Read disturb of an erased floating-gate cell: a two-capacitor model

The smallest cell that shows the Fowler-Nordheim disturb transient has one floating node and two capacitors. Cc joins the floating gate to the control gate, and Ct = εA/tox joins it to a grounded channel through the tunnel oxide of area A and thickness tox.

Premises: the whole floating-gate potential drops across the tunnel oxide, current flows through that oxide alone, and the charge Q on the floating gate stays fixed between reads. The field F is positive when it points from floating gate to channel, so electrons enter the gate.

Step 1. Electrostatics

With CT = Cc + Ct and αG = Cc/CT, charge balance gives

F = (αG Vread + Q/CT)/tox.

The threshold VT is the control-gate voltage that brings the floating gate to a fixed potential Von, so VT = (Von − Q/CT)/αG. Eliminating Q gives

VT = Vread + (Von − tox F)/αG,
ΔVT = tox (F0 − F)/αG,

where F0 is the field at the start of stress.

Step 2. Transient

The current density J = a F² exp(−B/F) drains positive charge, dQ/dt = −AJ. Hence dF/dt = −AJ/(CT tox). For u = B/F this becomes du/dt = exp(−u)/τ, with τ = CT tox/(a B A). Integration gives

F(t) = B/ln[exp(B/F0) + t/τ].

The crossover time is t* = τ exp(B/F0).

• For t ≪ t*: ΔVT ≈ tox F0² t/(αG B t*), linear in time.
• For t ≫ t*: F ≈ B/ln(t/τ). The field and VT no longer depend on F0, but the shift ΔVT still does, because it is counted from the starting point.

Step 3. Numbers

Assumed parameters are tox = 8 nm, αG = 0.6, relative oxide permittivity 4, a = 10⁻⁶ A/V² and B = 25 V/nm. Two erased cells have assumed Q/CT of 1.5 V (cell 1) and 2.0 V (cell 2) at the start. At Vread = 6 V, 10⁵ reads of 50 µs add up to 5.00 s of stress.

Cell 1: F0 = 0.637 V/nm, t* = 381 s, ΔVT = 2.83 mV (linear law: 2.85 mV).
Cell 2: F0 = 0.700 V/nm, t* = 11.5 s, ΔVT = 93.6 mV.

After 10⁹ reads the shifts are 0.942 V and 1.77 V. The two thresholds, initially 0.833 V apart, now differ by 1.26 mV: the starting field has been forgotten.

Each cell's field stays close to its starting value until t approaches its own t*, then bends down, and the two curves merge on the common long-time law B/ln(t/τ). Plotted is F(t) under continuous stress at Vread = 6 V for initial Q/CT of 1.5 V (cell 1) and 2.0 V (cell 2), with tox = 8 nm, αG = 0.6 and the other oxide parameters as above. The vertical lines mark t*, where the long-time law passes through the starting field of each cell.

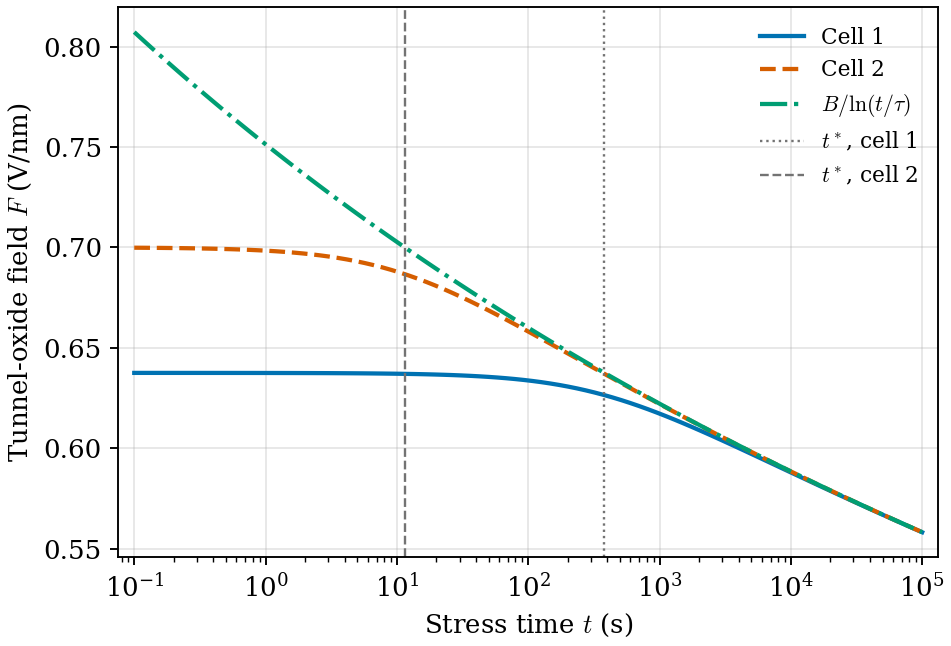

Step 4. Lifetime

Let the cell fail at ΔVT = ΔVc, and let FL = F0 − αG ΔVc/tox > 0. Then

tL = τ [exp(B/FL) − exp(B/F0)],
ln tL = ln τ + B/F0 + ln(exp(y) − 1), y = B/FL − B/F0.

For ΔVc = 0.1 V, tL is 226 s for cell 1 and 5.42 s for cell 2. From cell 1 to cell 2, B/F0 falls by 3.50 and the last term falls monotonically by 0.231. Over this interval ln tL is therefore nearly linear in 1/F0, with a slope close to B.

Step 5. Comparison with the general cell

In the two-capacitor model CT tox/A = ε/(1 − αG), so τ = ε/[(1 − αG) a B]; at fixed αG, τ does not depend on area or thickness. Further capacitors to electrodes at fixed potentials change CT, αG and F0. They leave dF = dQ/(CT tox) intact, so F(t), ΔVT and tL keep the same form with τ = CT tox/(a B A).